# The Liouville transformation and the Schwarzian term

A change of coordinate, combined with a rescaling of the wave function, turns one Schrödinger-type equation into another. A solved equation then supplies the solutions of a new one. The rescaling adds a term to the transformed equation, half the Schwarzian derivative of the coordinate map. We derive this term, find the maps for which it vanishes, and apply it to the radial equation and to the Morse oscillator.

## 1. Premises and conventions

A particle of constant mass $\mu$ and energy $E$ in a potential $V(x)$ obeys the stationary Schrödinger equation

$$\psi''+I(x)\,\psi=0,\qquad I(x)=\frac{2\mu}{\hbar^2}\,[E-V(x)]. \tag{1}$$

A linear second-order equation without a first-derivative term is said to be in *normal form*, and we call $I$ its *coefficient*. We want to connect (1) with a reference equation, also in normal form, in another coordinate $z$:

$$\phi_{zz}+J(z)\,\phi=0. \tag{2}$$

A prime means $d/dx$. Derivatives with respect to other variables carry subscripts. The derivation uses three premises.

1. The coordinate $x$ runs over an open interval, finite or infinite, on which the map $z(x)$ is real and has three continuous derivatives.
2. The slope $z'$ has no zero in this interval. Being continuous, it keeps one sign, so the map is one-to-one. Either sign is allowed.
3. The coefficient $J$ is continuous on the image of the interval. By the existence and uniqueness theorem for linear equations, the values of $\phi$ and $\phi_z$ at any one point can then be chosen freely, and they fix the solution.

## 2. Derivation of the transformation

### Step 1: substitute and differentiate

By the chain rule, the second derivative of $\phi(z(x))$ is $z'^2\phi_{zz}+z''\phi_z$. The part $z''\phi_z$ is a first-derivative term, which spoils the normal form. To cancel it we include an amplitude factor and write

$$\psi(x)=g(x)\,\phi(z(x)).$$

The function $g$ is twice differentiable, has no zeros, and is the same for all solutions $\phi$. The product and chain rules give

$$\psi'=g'\phi+g z'\phi_z,$$

$$\psi''=g''\phi+(2g'z'+gz'')\,\phi_z+gz'^2\phi_{zz}.$$

Equation (2) replaces $\phi_{zz}$ by $-J\phi$. Adding $I\psi=Ig\phi$ to both sides, we obtain

$$\psi''+I\psi=\left(g''-gz'^2J+gI\right)\phi+\left(2g'z'+gz''\right)\phi_z. \tag{3}$$

### Step 2: require the normal form

The right side of (3) must vanish for every solution of (2). By premise 3, we can choose at any point one solution with $\phi=0$, $\phi_z=1$ and another with $\phi=1$, $\phi_z=0$. Each bracket must therefore vanish separately:

$$2g'z'+gz''=0,\qquad I=z'^2J-\frac{g''}{g}. \tag{4}$$

### Step 3: find the amplitude factor

Multiplied by $g$, the first condition reads $(g^2z')'=0$. Hence $g^2z'$ is constant. A constant factor in $\psi$ has no effect on a linear homogeneous equation, so we may take

$$g=|z'|^{-1/2}. \tag{5}$$

The absolute value keeps $g$ real for a decreasing map. Premises 1 and 2 ensure that this $g$ is twice differentiable and has no zeros, as Step 1 required.

### Step 4: evaluate the extra term

The first condition in (4) gives the logarithmic derivative

$$\frac{g'}{g}=-\frac12\,\frac{z''}{z'},$$

for either sign of $z'$. The identity $g''/g=(g'/g)'+(g'/g)^2$ then yields

$$\frac{g''}{g}=-\frac12\left[\frac{z'''}{z'}-\left(\frac{z''}{z'}\right)^2\right]+\frac14\left(\frac{z''}{z'}\right)^2=-\frac12\,\frac{z'''}{z'}+\frac34\left(\frac{z''}{z'}\right)^2.$$

The *Schwarzian derivative* of $z$ with respect to $x$ is defined as

$$\{z,x\}=\frac{z'''}{z'}-\frac32\left(\frac{z''}{z'}\right)^2. \tag{6}$$

Comparison of the last two expressions shows that

$$\frac{g''}{g}=-\frac12\,\{z,x\}. \tag{7}$$

### Step 5: collect the result

Inserting (7) in the second condition of (4) gives the **Liouville transformation**. Under premises 1 to 3, if $\phi$ solves $\phi_{zz}+J\phi=0$, then

$$\boxed{\;\psi=|z'|^{-1/2}\,\phi(z(x))\quad\text{solves}\quad\psi''+I\psi=0,\qquad I=z'^2J(z(x))+\tfrac12\{z,x\}\;} \tag{8}$$

The term $z'^2J$ converts a squared wave number from the $z$ scale to the $x$ scale. The Schwarzian term comes from the curvature of the amplitude factor and is fixed by the map, whatever $J$ may be.

Because $g$ has no zeros and the map is one-to-one, two independent solutions of (2) go into two independent solutions of (1). Every solution of (1) is therefore obtained in this way.

## 3. Three working rules

**Finding the reference equation.** When the potential is given and a map has been chosen, we solve (8) for $J$ and express $x$ through $z$:

$$J=\frac{I-\tfrac12\{z,x\}}{z'^2}. \tag{9}$$

**Normalising.** We have $|\psi|^2=|\phi|^2/|z'|$, and the length elements are related by $|dx|=|dz|/|z'|$. With both integrals taken in the direction of increasing variable,

$$\int|\psi|^2\,dx=\int\frac{|\phi|^2}{z'^2}\,dz. \tag{10}$$

A square-integrable $\psi$ thus corresponds to a $\phi$ that is square-integrable with the weight $1/z'^2$.

**Tracing an omitted Schwarzian.** Suppose that the amplitude factor is kept but the reference coefficient is taken as $\tilde J=I/z'^2$. By (8), the resulting functions solve an equation with coefficient $I+\tfrac12\{z,x\}$ in place of $I$. According to (1), they belong to the altered potential

$$\tilde V(x)=V(x)-\frac{\hbar^2}{4\mu}\,\{z,x\}. \tag{11}$$

## 4. Properties of the Schwarzian

### The maps for which it vanishes

By (7), the Schwarzian vanishes throughout the interval if and only if $g''=0$ there. In that case $g=\gamma x+\delta$ with constants $\gamma$ and $\delta$, and (5) gives

$$z'=\pm\frac{1}{(\gamma x+\delta)^2}.$$

For $\gamma=0$, integration gives a linear function of $x$. For $\gamma\ne0$, it gives a constant plus $\mp1/[\gamma(\gamma x+\delta)]$. Both cases have the form of a *Möbius map*,

$$z=\frac{\alpha x+\beta}{\gamma x+\delta},\qquad\alpha\delta-\beta\gamma\ne0, \tag{12}$$

with no pole inside the interval.

Conversely, any map (12) has the slope $z'=(\alpha\delta-\beta\gamma)/(\gamma x+\delta)^2$. Its amplitude factor is a constant multiple of $\gamma x+\delta$, so $g''=0$. We have proved that **the Schwarzian vanishes on an interval if and only if the map is a Möbius map there**. Shifts, changes of scale and the inversion $z=1/x$ are special cases.

### Two maps in succession

Let $z$ depend on $t$ and $t$ on $x$, with both maps obeying premises 1 and 2. Start from $J=0$ and apply (8) twice. The step from $z$ to $t$ gives the coefficient $\tfrac12\{z,t\}$. The step from $t$ to $x$ turns this into $\tfrac12t'^2\{z,t\}+\tfrac12\{t,x\}$.

The two amplitude factors multiply to $|z_t|^{-1/2}|t'|^{-1/2}=|z'|^{-1/2}$. The two steps therefore produce the same functions $\psi$ as the direct step from $z$ to $x$, whose coefficient is $\tfrac12\{z,x\}$. Equating the coefficients gives the composition rule

$$\{z,x\}=t'^2\,\{z,t\}+\{t,x\}. \tag{13}$$

If $z$ is a Möbius function of $t$, the first term is zero. In particular, multiplying the new coordinate by a constant leaves its Schwarzian unchanged.

### The exponential map

For $z=z_0e^{\kappa x}$, with real nonzero constants $z_0$ and $\kappa$, we have $z''/z'=\kappa$ and $z'''/z'=\kappa^2$. Definition (6) gives

$$\{z,x\}=\kappa^2-\frac32\kappa^2=-\frac{\kappa^2}{2}. \tag{14}$$

An exponential map thus contributes the constant $-\kappa^2/4$ to $I$, for either sign of $\kappa$. Both applications below rest on this result.

## 5. The Langer replacement

Consider a central potential $U(r)$ in three dimensions, continuous for $r>0$, and a state with angular momentum quantum number $l$. The reduced radial function $u(r)$, which is $r$ times the radial wave function, obeys

$$u_{rr}+\left[Q(r)-\frac{l(l+1)}{r^2}\right]u=0,\qquad Q(r)=\frac{2\mu}{\hbar^2}\,[E-U(r)]. \tag{15}$$

This has the form (2), with $r$ in the role of $z$. Put $r=r_0e^x$, where $r_0>0$ is a reference length and $x$ is dimensionless in this section. The half-line $r>0$ becomes the whole $x$ axis.

Since $r'=r$, the transformed function is $\psi=r^{-1/2}u$. Equation (14) with $\kappa=1$ gives $\tfrac12\{r,x\}=-\tfrac14$, and (8) becomes

$$I=r^2Q-l(l+1)-\frac14=r^2Q-\left(l+\frac12\right)^2. \tag{16}$$

The Schwarzian term has completed the square. No approximation was made in this step.

Now take a region where $I>0$. There the first-order Wentzel–Kramers–Brillouin (WKB) functions of the transformed equation are defined as $I^{-1/4}\exp\left(\pm i\int\sqrt I\,dx\right)$. To carry them back to the radial coordinate, introduce

$$K(r)=\frac{I}{r^2}=Q(r)-\frac{(l+\frac12)^2}{r^2}.$$

Because $dx=dr/r$, the phase element is $\sqrt I\,dx=\sqrt K\,dr$. Because $u=r^{1/2}\psi$, the amplitude is $r^{1/2}I^{-1/4}=K^{-1/4}$. Hence

$$u_{\mathrm{WKB}}=K^{-1/4}\exp\left(\pm i\int\sqrt K\,dr\right).$$

These are the WKB functions that we would write down for (15) after the substitution

$$l(l+1)\;\longrightarrow\;\left(l+\tfrac12\right)^2.$$

This is the **Langer replacement**. It amounts to forming the WKB functions in the logarithmic coordinate and transforming back. The radial equation (15) itself keeps $l(l+1)$.

## 6. The Morse oscillator

### The model

Let $x$ now be the displacement of a diatomic bond from its equilibrium length, and let $\mu$ be the reduced mass. The Morse potential is

$$V(x)=D\left(e^{-2ax}-2e^{-ax}\right),\qquad D>0,\quad a>0. \tag{17}$$

It has its minimum $-D$ at $x=0$ and tends to zero, the dissociation limit, as $x\to+\infty$. The model has three further premises: the molecule does not rotate, $x$ ranges over the whole real axis, and a bound state is a square-integrable solution with $E<0$.

We define an energy scale and two positive dimensionless numbers:

$$\varepsilon=\frac{\hbar^2a^2}{2\mu},\qquad\lambda=\sqrt{\frac{D}{\varepsilon}},\qquad s=\sqrt{-\frac{E}{\varepsilon}}. \tag{18}$$

### Transforming the equation

Choose $z=e^{-ax}$. Its slope $z'=-az$ is negative everywhere, so premises 1 and 2 hold and the image is $z>0$. With $2\mu/\hbar^2=a^2/\varepsilon$, the coefficient in (1) becomes a polynomial in $z$:

$$I=a^2\left(-s^2+2\lambda^2z-\lambda^2z^2\right).$$

Equation (14) gives $\tfrac12\{z,x\}=-a^2/4$. Rule (9) then yields

$$J(z)=\frac{I+a^2/4}{a^2z^2}=-\lambda^2+\frac{2\lambda^2}{z}+\frac{\frac14-s^2}{z^2}. \tag{19}$$

This is continuous for $z>0$, as premise 3 requires. The $\tfrac14$ in the last numerator is the Schwarzian contribution.

Next we rescale to $y=2\lambda z$. This is a Möbius map, so it adds no Schwarzian term and just divides the coefficient by $4\lambda^2$. The result is Whittaker's equation:

$$\phi_{yy}+\left[-\frac14+\frac{\lambda}{y}+\frac{\frac14-s^2}{y^2}\right]\phi=0. \tag{20}$$

The amplitude factor is $(az)^{-1/2}$, so $\psi$ is a constant multiple of $y^{-1/2}\phi$.

### Solving the reference equation

Write $\phi=f(y)\,w(y)$ with $f=y^{s+1/2}e^{-y/2}$. The derivatives of $f$ are

$$\frac{f_y}{f}=\frac{s+\frac12}{y}-\frac12,\qquad\frac{f_{yy}}{f}=\frac{s^2-\frac14}{y^2}-\frac{s+\frac12}{y}+\frac14.$$

On substitution in (20), the constant terms cancel, and so do the terms in $1/y^2$. Multiplying the remainder by $y/f$ gives Kummer's equation,

$$y\,w_{yy}+(2s+1-y)\,w_y+\nu\,w=0,\qquad\nu=\lambda-s-\tfrac12. \tag{21}$$

The wave function is $\psi=C\,y^se^{-y/2}w$ with a constant $C$. Since $|dx|=|dy|/(ay)$, its norm is

$$\int_{-\infty}^{\infty}|\psi|^2dx=\frac{|C|^2}{a}\int_0^\infty y^{2s-1}e^{-y}\,|w|^2\,dy. \tag{22}$$

A bound state requires convergence at both ends.

**Stretched bond, $y\to0$.** The origin is a regular singular point of (21), with Frobenius exponents $0$ and $-2s$. A solution that behaves as $y^{-2s}$ makes the integrand of (22) behave as $y^{-2s-1}$, and the integral diverges. We must therefore take the power series $w=\sum_kb_ky^k$ with $b_0\ne0$, for which the integral converges at the origin because $s>0$. Collecting the terms in $y^k$ in (21) gives

$$b_{k+1}=\frac{k-\nu}{(k+1)(k+2s+1)}\,b_k. \tag{23}$$

**Compressed bond, $y\to\infty$.** Suppose that the series does not terminate. Then $(k+1)\,b_{k+1}/b_k$ tends to 1, so it exceeds $\tfrac34$ from some index onward. Beyond that index the coefficients share one sign, and their magnitudes are at least a fixed positive multiple of $(3/4)^k/k!$. Apart from a polynomial, $|w|$ then grows at least as fast as a multiple of $e^{3y/4}$, and (22) diverges.

The series must therefore terminate. By (23), this happens if and only if $\nu$ equals a non-negative integer $n$. The function $w$ is then a polynomial of degree $n$, proportional to the associated Laguerre polynomial $L_n^{(2s)}(y)$, and (22) converges.

### Energy levels

The condition $\nu=n$ fixes $s_n=\lambda-n-\tfrac12$. From (18), the bound-state energies are

$$E_n=-\varepsilon\left(\lambda-n-\tfrac12\right)^2,\qquad n=0,1,2,\dots,\quad n<\lambda-\tfrac12. \tag{24}$$

The upper limit on $n$ expresses $s_n>0$, so the number of bound states is finite. Expanding the square and using $D=\varepsilon\lambda^2$ gives

$$E_n=-D+\hbar\omega\left(n+\tfrac12\right)-\varepsilon\left(n+\tfrac12\right)^2,\qquad\hbar\omega=2\varepsilon\lambda.$$

Here $\omega=a\sqrt{2D/\mu}$ is the angular frequency of small oscillations, since $V''(0)=2Da^2$. The spacing of adjacent levels is $E_{n+1}-E_n=\hbar\omega-2\varepsilon(n+1)$.

### Normalised wave functions

Put $p=2s_n$. The Laguerre sum rule states that $L_n^{(p)}=\sum_{k=0}^nL_k^{(p-1)}$. For $p>0$, the polynomials on the right are orthogonal with the weight $y^{p-1}e^{-y}$ and have squared norms $\Gamma(k+p)/k!$. The integral in (22) is therefore

$$\int_0^\infty y^{p-1}e^{-y}\left[L_n^{(p)}(y)\right]^2dy=\sum_{k=0}^n\frac{\Gamma(k+p)}{k!}=\frac{\Gamma(n+p+1)}{p\;n!}.$$

The last equality follows by induction on $n$, using $\Gamma(p+1)=p\,\Gamma(p)$ and its shifted forms. Setting the norm to one gives

$$\psi_n(x)=\sqrt{\frac{2a\,s_n\,n!}{\Gamma(n+2s_n+1)}}\;y^{s_n}e^{-y/2}L_n^{(2s_n)}(y),\qquad y=2\lambda e^{-ax}. \tag{25}$$

### The effect of omitting the Schwarzian

With $\{z,x\}=-a^2/2$, rule (11) gives $\tilde V=V+\varepsilon/4$. Omitting the term thus raises the potential by a constant, and with it every computed level:

$$\tilde E_n=E_n+\frac{\varepsilon}{4}. \tag{26}$$

The error cancels in level spacings. It remains in binding energies measured from the dissociation limit $E=0$ of (17).

## 7. Numerical illustration: a Morse model of N₂

Take two nitrogen atoms of mass 14 amu each, so that $\mu$ = 7.0 amu. For the potential we assume the round values $D$ = 10 eV and $a$ = 27 nm⁻¹. The results below belong to this model and are not measured properties of N₂.

Equation (18) gives $\varepsilon$ = 2.177 meV and $\lambda$ = 67.78. The vibrational quantum is $\hbar\omega$ = 295.1 meV, and the lowest spacing is $E_1-E_0$ = 290.7 meV. The limit in (24) admits 68 bound states.

As an independent check, we solve (1) without the exponential map. In the variable $\xi=ax$ it reads

$$-\psi_{\xi\xi}+\lambda^2\left(e^{-2\xi}-2e^{-\xi}\right)\psi=\frac{E}{\varepsilon}\,\psi.$$

Choose 61 grid points $\xi_j=\xi_0+jh$, counted from $j=0$, with $\xi_0$ = −0.9 and $h$ = 0.04. Expand $\psi$ in the functions $\sin\theta_j/\theta_j$, where $\theta_j=\pi(\xi-\xi_j)/h$, and impose the equation at the grid points. The values of $E/\varepsilon$ on this grid are the eigenvalues of the symmetric matrix

$$H_{jj}=\frac{\pi^2}{3h^2}+\lambda^2\left(e^{-2\xi_j}-2e^{-\xi_j}\right),\qquad H_{jk}=\frac{2(-1)^{j-k}}{h^2(j-k)^2}\quad(j\ne k).$$

| $n$ | $s_n$ | $E_n$ from (24), eV | Grid value, eV | $\tilde E_n$ from (26), eV |
|---|---|---|---|---|
| 0 | 67.28 | -9.85301 | -9.85301 | -9.85246 |
| 1 | 66.28 | -9.56229 | -9.56229 | -9.56175 |
| 2 | 65.28 | -9.27593 | -9.27593 | -9.27538 |
| 5 | 62.28 | -8.44296 | -8.44296 | -8.44241 |
| 10 | 57.28 | -7.14173 | -7.14173 | -7.14119 |

For the listed levels, the grid values agree with (24) to better than one part in $10^8$. The values computed without the Schwarzian term lie above them by $\varepsilon/4$ = 0.544 meV.

The highest bound state of the model has $n$ = 67 and $s_n$ = 0.280. Its binding energy is $\varepsilon s_n^2$ = 0.171 meV, which is smaller than that shift. A calculation without the Schwarzian term would place this state at $\tilde E_n$ = 0.373 meV, above the dissociation limit of the model.

The plot below follows the level $n$ = 67, with and without the Schwarzian term, as $\lambda$ is varied through the well depth $D$ at fixed $\varepsilon$ = 2.177 meV. The exact level is bound for $\lambda>n+\tfrac12$, but the curve raised by $\varepsilon/4$ falls below the dissociation limit only for $\lambda>n+1$. Our model, with $\lambda$ = 67.78, lies between these two thresholds, where omitting the term loses a bound state.

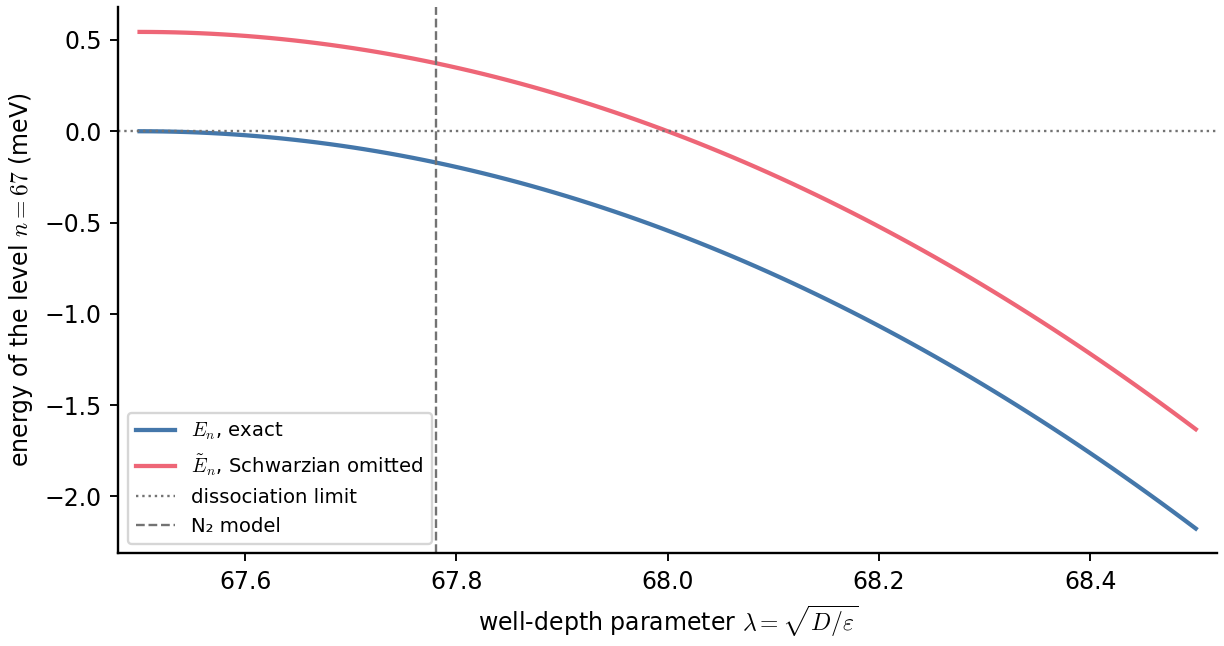

